GeO₂ BENEATH ZrO₂ ON GERMANIUM: COMMENTS ON A LOGARITHM

The line under comment: while a ZrO₂ film grows to thickness h on germanium, oxidant that passes through it forms a GeO₂ interlayer of thickness

  x(h) = (D C/(N v)) ln(1 + k h/D).

C is the oxidant concentration (molecules per volume) that the gas maintains just inside the film's top face during an exposure. D is the oxidant's diffusivity in the film, k the interface rate constant, v the film growth per unit oxidant exposure time, and N the number of oxidant molecules consumed per volume of interlayer formed. Growth starts on bare germanium, and the interlayer offers no resistance to transport. Two lengths shorten the writing: ℓ = D/k and L = D C/(N v). Then x = L ln(1 + h/ℓ).

I. COMMENTS ON THE SYMBOLS

▸ At "N oxidants per volume"
Take O₂ as the oxidant. The reaction Ge + O₂ → GeO₂ uses one molecule per formula unit, so N equals the number of GeO₂ units per volume of interlayer. Counting oxygen atoms instead doubles N and also doubles C. The formula contains the ratio C/N, so x is unchanged. The two must be counted in the same species.

▸ At "interface rate constant"
Let c(h) be the concentration at the film's lower face. The premise is first-order consumption: k c(h) molecules react per area and time. Hence k has the unit of a velocity, and k h/D is a pure number. It compares the film's diffusion resistance h/D with the interface resistance 1/k.

▸ At "per unit oxidant exposure time"
Let each cycle add a thickness g and contain one exposure of duration τ. Then v = g/τ. The purges and the metal-precursor pulse do not count in τ. Why they drop out, although oxidant left in the film still reacts during them, is shown in the first derivation.

II. FIRST DERIVATION: INTEGRATE OVER A CYCLE, THEN SUM THE CYCLES

▸ At "steady state", where a pulsed process has none
Put z = 0 at the film's top face and z = h at its lower face. Within one cycle the thickness is fixed, and the new layer is counted at the cycle's end. The concentration c(z,t) obeys

  ∂c/∂t = D ∂²c/∂z²,
  c(0,t) = C during the exposure and 0 during the rest of the cycle,
  −D ∂c/∂z = k c at z = h.

Do not solve for c. Integrate it over the whole cycle instead:

  Q(z) = ∫ c(z,t) dt.

Integrating the diffusion equation over the same time gives

  D Q″(z) = c(z, end) − c(z, start).

If the film is empty of oxidant at both moments, the right side vanishes and Q is a straight line. The boundary conditions, integrated in the same way, are

  Q(0) = C τ,  −D Q′(h) = k Q(h).

The straight line that meets both is

  Q(z) = C τ [1 − (k z/D)/(1 + k h/D)].

To check it, note that −D Q′ = k C τ/(1 + k h/D), while Q(h) = C τ/(1 + k h/D). The second condition holds.

▸ At "the flux through the film"
The number of molecules that react per area in one cycle is k Q(h). Dividing by N gives the interlayer formed in that cycle:

  Δx = k C τ/[N (1 + k h/D)].

This is what a steady flux k C/(1 + k h/D) would deliver during the time τ. No comparison of τ with the diffusion time h²/D was needed. The delay at the start of the exposure is repaid by the reaction that continues after it.

▸ At "the film is empty"
This premise can be checked by a bound. After the exposure the top face is held at zero. Multiply the diffusion equation by c and integrate over the film:

  d/dt ∫ c² dz = −2D ∫ (∂c/∂z)² dz − 2k c(h)².

For a function that vanishes at z = 0, the Poincaré inequality gives ∫ (∂c/∂z)² dz ≥ (π/2h)² ∫ c² dz. Therefore ∫ c² dz decays at least as fast as exp(−π² D t/(2h²)). By the maximum principle c ≤ C when the exposure ends, so ∫ c² dz starts at no more than C² h. The Cauchy–Schwarz inequality then bounds the oxidant left per area after an oxidant-free time t:

  ∫ c dz ≤ C h exp(−π² D t/(4h²)).

▸ At "integrating gives"
Number the cycles j = 0, 1, …, n − 1. Exposure j acts through a film of thickness j g. Write b = k g/D and use τ = g/v. Then k C τ/N = L b, and the interlayer after n cycles is

  xₙ = L Σ b/(1 + j b), summed from j = 0 to n − 1.

Each term is the area of a rectangle of width b under the value that 1/(1 + u) takes at u = j b. The function decreases, so each rectangle covers the area under the curve over its own width. The sum therefore exceeds the integral

  ∫ du/(1 + u) from 0 to n b = ln(1 + n b).

The excess over one step is at most b times the drop of the function over that step. These drops add up to 1 − 1/(1 + n b), which is less than 1. With h = n g, so that n b = k h/D,

  L ln(1 + k h/D) < xₙ < L ln(1 + k h/D) + L b.

The margin L b is the interlayer formed in the first exposure. As g → 0 at fixed v and h, b → 0 and the two bounds meet. The limit is

  x(h) = (D C/(N v)) ln(1 + k h/D).

III. SECOND DERIVATION: COUNT WALKERS, THEN COMPARE SCALED GROWTHS

This route uses neither a diffusion equation nor an integral of the flux.

▸ At "probability of getting through"
Divide the film into planes a distance a apart, numbered 0 at the top face and m at the lower face, so that h = m a. A dissolved molecule hops to each neighbouring plane at rate Γ, with D = Γ a². From plane m it can hop back at rate Γ or react at rate κ. Plane m holds c(h) a molecules per area, so the reaction rate per area is κ c(h) a. Setting this equal to k c(h) gives κ = k/a.

Let pⱼ be the probability that a molecule in plane j reacts before it returns to plane 0. A molecule that returns is counted as a new launch if it leaves plane 0 again. So p₀ = 0. In the planes between 0 and m the next hop goes up or down with equal chance:

  pⱼ = (pⱼ₋₁ + pⱼ₊₁)/2.

Successive differences are therefore equal, and pⱼ = j p₁. In the last plane

  (Γ + κ) pₘ = Γ pₘ₋₁ + κ.

Insert pₘ = m p₁ and pₘ₋₁ = (m − 1) p₁:

  (Γ + m κ) p₁ = κ,  p₁ = κ/(Γ + m κ).

▸ At "rate of arrival"
During an exposure plane 0 holds C a molecules per area and launches Γ C a of them into plane 1 per area and time. Each launch ends in reaction with probability p₁. The mean number that react, per area and per unit exposure time, is

  J = Γ C a κ/(Γ + m κ) = k C/(1 + m κ/Γ).

Since κ/Γ = k a/D and m a = h,

  J = k C/(1 + k h/D) = D C/(ℓ + h).

The spacing a has dropped out. Letting a → 0 at fixed D and k gives this rate for every thickness h. At h = 0 it is k C, the rate at a bare interface.

▸ At "hence a logarithm"
Call Λ = ℓ + h the total path. It grows by v per unit exposure time, and the reaction rate is D C/Λ. Treat the thickness as continuous. Compare two growths, one in which Λ rises from P to Q, and one in which it rises from λP to λQ. At corresponding points the second has a reaction rate smaller by the factor λ, but it takes λ times as long to cross the corresponding interval. Rate times duration is equal, so both growths form the same interlayer. The interlayer therefore depends on P and Q through their ratio: x = G(Q/P).

Now let Λ rise from P to Q and then from Q to S. The two interlayers add:

  G(S/P) = G(Q/P) + G(S/Q).

With g₁(u) = G(eᵘ) for u ≥ 0, this reads g₁(u + w) = g₁(u) + g₁(w). Repeated addition gives g₁(r) = r g₁(1) for every positive rational r. Because J is positive, g₁ increases. For any u > 0 choose rationals r and r′ with r < u < r′. Then r g₁(1) ≤ g₁(u) ≤ r′ g₁(1), and narrowing the gap gives g₁(u) = u g₁(1). So G is A times the natural logarithm, with A = g₁(1). Growth from bare germanium takes Λ from ℓ to ℓ + h:

  x(h) = A ln(1 + h/ℓ).

▸ At "the prefactor"
While the film grows from 0 to h, the reaction rate lies between k C/(1 + k h/D) and k C, and the exposure time spent is h/v. Therefore

  k C h/[N v (1 + k h/D)] ≤ A ln(1 + k h/D) ≤ k C h/(N v).

Divide by k h/D and let h → 0. The middle term tends to A and both outer terms tend to D C/(N v). Hence A = L, and

  x(h) = (D C/(N v)) ln(1 + k h/D).

L now has a direct meaning: it is the interlayer formed while the total path ℓ + h grows by a factor e.

IV. WHAT EACH ROUTE ASSUMES

▸ Both routes
C, D, k, N and v stay constant throughout growth. Consumption at the interface is first order. The film is laterally uniform. The interlayer has no transport resistance and stores no oxidant.

▸ The first route
Transport follows the diffusion equation, with c = C at the top face during exposures and c = 0 there at other times. The film is empty of oxidant at the start and end of each cycle. The thickness changes in steps of g. For this stepped growth the route supplies bounds, and the logarithm follows as g → 0.

▸ The second route
Dissolved molecules move independently, by hops to neighbouring planes with equal rates up and down. Each launched molecule reacts or returns before the film thickness changes. The thickness is treated as continuous from the outset, so this route gives no bound for a finite step. The form of the function comes from scaling, additivity and monotonic growth, and the thin-film limit fixes the prefactor.

V. COMMENTS ON USE

▸ At "for example"
Consider a model ZrO₂/GeO₂/Ge stack. Each cycle adds 0.1 nm and contains 1 s of O₂ exposure and 5 s without oxidant at the surface. After 50 cycles the film is 5 nm thick. The assumed transport parameters are C = 5 × 10¹⁸ cm⁻³, D = 10⁻¹² cm²/s and k = 10⁻⁵ cm/s. The assumed interlayer density is N = 2 × 10²² cm⁻³. The results below belong to this model.

  v = g/τ = 0.100 nm/s
  ℓ = D/k = 1 nm
  L = D C/(N v) = 0.250 nm
  k h/D = 5
  x = L ln(1 + k h/D) = 0.448 nm

The sum over separate cycles gives 0.459 nm. It lies between x and x + L b, with L b = 0.0250 nm, as the bounds require. At the final thickness the oxidant left at the end of a cycle is at most 3.7 × 10⁻²² of C h, so the premise of an empty film is met in the model.

▸ At "growth rate", if clock time is used by mistake
Dividing g by the full cycle time instead of τ makes v too small. In the model, L and x would then come out too large by the factor 6.0.

▸ At "thin and thick films"
For k h/D ≪ 1, ln(1 + k h/D) ≈ k h/D and x ≈ k C h/(N v). D cancels: the interface controls the rate. For k h/D ≫ 1 the increment is dx/dh ≈ L/h, and each doubling of h adds about L ln 2. The increment tends to zero, but x has no upper limit. In the model, x is 0.358 times what the thin-film line would give at the same h.

The two curves start with the same slope, then separate as the logarithm flattens; at h = ℓ it has reached 0.693 times the thin-film value. Plotted against film thickness are x = L ln(1 + h/ℓ) and the thin-film line x = k C h/(N v) = L h/ℓ, with the model's L = 0.250 nm and ℓ = 1 nm held fixed.

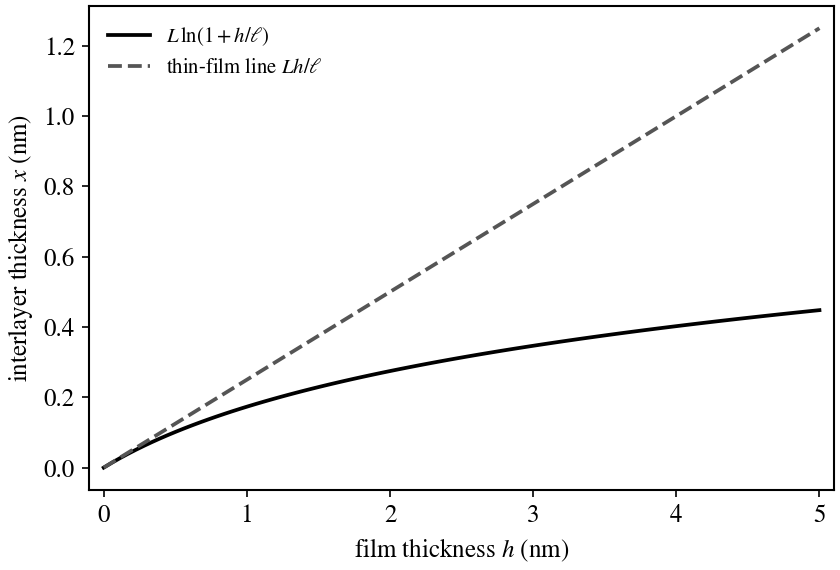

▸ At "most of it forms early"
Half of the final interlayer has formed when ln(1 + h′/ℓ) = ½ ln(1 + h/ℓ), that is, at

  h′ = ℓ [√(1 + h/ℓ) − 1].

In the model h′ = 1.45 nm, less than half of the final film thickness.

▸ At "neglecting interlayer resistance"
The neglect can be tested by restoring the resistance. Let Dᵢ be the diffusivity in GeO₂ and K the equilibrium ratio of the oxidant concentration in GeO₂ to that in ZrO₂ at their common face. Define k as the reaction rate divided by the ZrO₂-side concentration that would be in equilibrium with the oxidant at the germanium. The resistances in series are then h/D, x/(K Dᵢ) and 1/k. With ρ = D/(K Dᵢ),

  dx/dh = L/(ℓ + h + ρ x).

Exchange the roles of x and h. The equation dh/dx = (h + ℓ + ρ x)/L is linear in h, and with h = 0 at x = 0 its solution is

  h = (ℓ + ρ L)(e^(x/L) − 1) − ρ x.

At ρ = 0 this inverts to the logarithm. For ρ > 0 the interlayer is thinner, so x ≤ L ln S with S = 1 + h/ℓ. The added resistance, relative to the rest, is therefore

  ρ x/(ℓ + h) ≤ (ρ L/ℓ)(ln S)/S ≤ ρ L/(e ℓ),

because (ln S)/S has its maximum 1/e at S = e. At every stage dx/dh is at least 1/(1 + ρ L/(e ℓ)) times its value without interlayer resistance. The same factor then bounds x from below:

  L ln(1 + h/ℓ)/(1 + ρ L/(e ℓ)) ≤ x ≤ L ln(1 + h/ℓ).

The neglect is justified when ρ L ≪ e ℓ, whatever the film thickness. With an assumed ρ = 0.5, the model gives x = 0.432 nm in place of 0.448 nm, and the lower bound is 0.428 nm.